Response of the nitrogen front in an oxynitride to changes in an oxygen plasma treatment

Question

A silicon oxynitride film of thickness L = 3 nm is exposed to a remote oxygen plasma for t = 100 s at T = 600 K. I want the depth xₕ at which half of the bound nitrogen is gone, and the sign and size of its shift Δxₕ under each of these changes, made one at a time:

(a) the exposure time is doubled;
(b) the entering flux of oxygen atoms is halved;
(c) the temperature is raised to T′ = 700 K, acting on the removal rate constant alone;
(d) the initial nitrogen content is doubled;
(e) the loss rate constant of oxygen atoms in the film is quadrupled;
(f) their diffusion coefficient is quadrupled.

Model and starting point

I measure x from the free surface and represent the plasma by a fixed net flux J of atoms entering there. The atoms, of concentration C, diffuse with coefficient D and are lost in the oxide network at the rate rC. Bound nitrogen, of concentration N, is immobile and initially uniform at N₀. It is removed at the rate kCN, consuming one oxygen atom each time, and leaves without rebinding. L, D, r and k stay constant during an exposure.

I assume J = 2 × 10¹⁵ cm⁻² s⁻¹, D = 10⁻⁹ cm²/s, r = 4 × 10⁵ s⁻¹, N₀ = 10²¹ cm⁻³ and, at T, k = 10⁻¹⁸ cm³/s. I also assume k ∝ exp[−Eₐ/(kB T)], with Eₐ = 0.3 eV and kB the Boltzmann constant. All results belong to this model film.

The oxygen sink kCN is at most kN₀/r = 0.0025 times the sink rC, and I drop it. I take C as steady from the start, so D d²C/dx² = rC. At x = L I assume that the substrate absorbs the flux √(Dr)·C, which eliminates the growing exponential solution. With −D dC/dx = J at the surface,

C = C₀ exp(−x/ℓ), ℓ = √(D/r), C₀ = J/√(Dr). (1)

Integrating ∂N/∂t = −kCN at fixed depth gives

N/N₀ = exp[−kC₀t exp(−x/ℓ)]. (2)

Setting N/N₀ = 1/2 yields

xₕ = ℓ ln(kC₀t/ln 2) = ℓ ln(t/t₀), t₀ = ln 2/(kC₀). (3)

This depth lies in the film for t₀ ≤ t ≤ t₀ exp(L/ℓ). Earlier, even the surface keeps more than half its nitrogen; later, the whole film has lost more than half.

My starting values are ℓ = 0.500 nm, C₀ = 1.00 × 10¹⁷ cm⁻³ and t₀ = 6.93 s. The window closes at 2800 s, and at the given exposure xₕ = 1.33 nm.

Predictions by reasoning

The front sits where C equals the threshold ln 2/(kt). Lowering the threshold or raising C at the front moves it deeper.

(a) The threshold halves. Since C halves over a distance ℓ ln 2, the front advances by that distance, wherever it started.

(b) C halves at every depth, so the front retreats by the same distance.

(c) A larger k lowers the threshold. The front advances by ℓ for each factor e gained in k.

(d) Neither C nor the threshold contains N₀. Twice as much nitrogen is removed, but the front stays put.

(e) Both ℓ and C₀ halve. Halving ℓ would by itself halve the depth, and the lower C₀ reduces it further, so less than half remains.

(f) Now ℓ doubles while C₀ halves, and the two effects compete. The old and new oxygen profiles cross where exp(−x/ℓ) = ½ exp[−x/(2ℓ)], at x = 2ℓ ln 2 = 0.693 nm. A front deeper than this receives more oxygen and advances; a shallower one retreats. Mine is deeper, so I predict an advance.

Calculation

Inserting (1) into (3) and differentiating, I find for small changes

dxₕ = ℓ(dt/t + dJ/J + dk/k) − ½(xₕ + ℓ) dr/r + ½(xₕ − ℓ) dD/D. (4)

Within the window the coefficients of the first four changes keep their signs, while that of D changes sign at xₕ = ℓ. For the finite changes I subtract two values of (3), with ℓ and xₕ denoting the starting values:

(a) Δxₕ = ℓ ln 2 = +0.347 nm; new depth 1.68 nm.

(b) Δxₕ = −ℓ ln 2 = −0.347 nm; new depth 0.988 nm.

(c) Δxₕ = ℓ(Eₐ/kB)(1/T − 1/T′) = +0.414 nm; new depth 1.75 nm.

(d) Δxₕ = 0.

(e) Δxₕ = (ℓ/2) ln[t/(2t₀)] − xₕ = −(xₕ + ℓ ln 2)/2 = −0.841 nm; new depth 0.494 nm.

(f) Δxₕ = 2ℓ ln[t/(2t₀)] − xₕ = xₕ − 2ℓ ln 2 = +0.641 nm; new depth 1.98 nm.

All new depths lie inside the film, and each sign agrees with my prediction. The shift in (f) vanishes at t = 4t₀ = 27.7 s. For a shorter exposure of 20 s, the same quadrupling of D pulls the front back from 0.530 nm to 0.367 nm.

Finally, I ask what exposure restores the starting depth. After (b), twice the time suffices. After (e), I need (ℓ/2) ln[t′/(2t₀)] = ℓ ln(t/t₀), so t′ = 2t²/t₀, which is 28.9 times the original exposure. The time to reach a given depth, t₀ exp(xₕ/ℓ), is inversely proportional to the surface concentration but exponential in 1/ℓ.

Equation (3), which links depth and exposure time, is plotted for the starting film and for changes (b), (c), (e) and (f), each with the other parameters at their starting values. Halving J or raising the temperature to T′ = 700 K shifts the front by the same distance at every exposure shown, whereas the retreat on quadrupling r grows with time. The curve for quadrupled D crosses the starting curve at t = 4t₀ = 27.7 s and a depth of 0.693 nm, so faster diffusion pulls the front back for shorter exposures and advances it for longer ones.

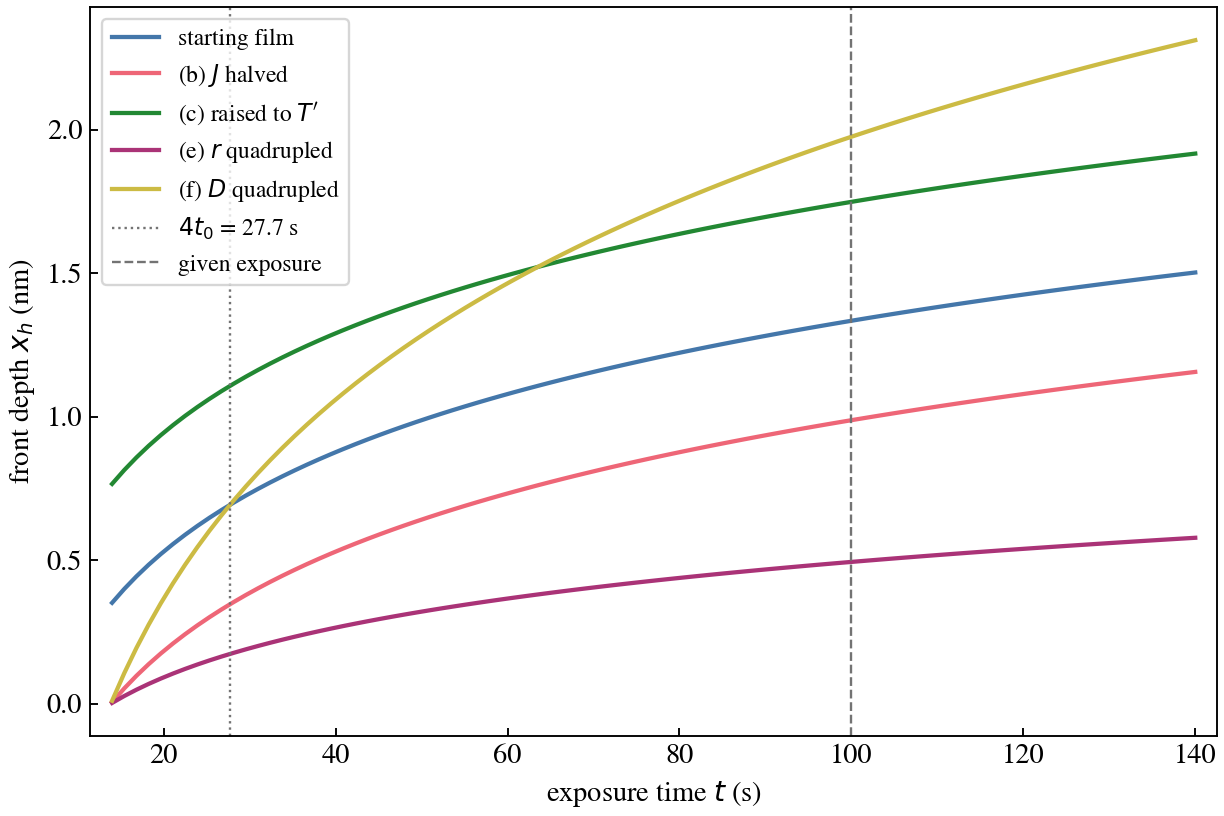

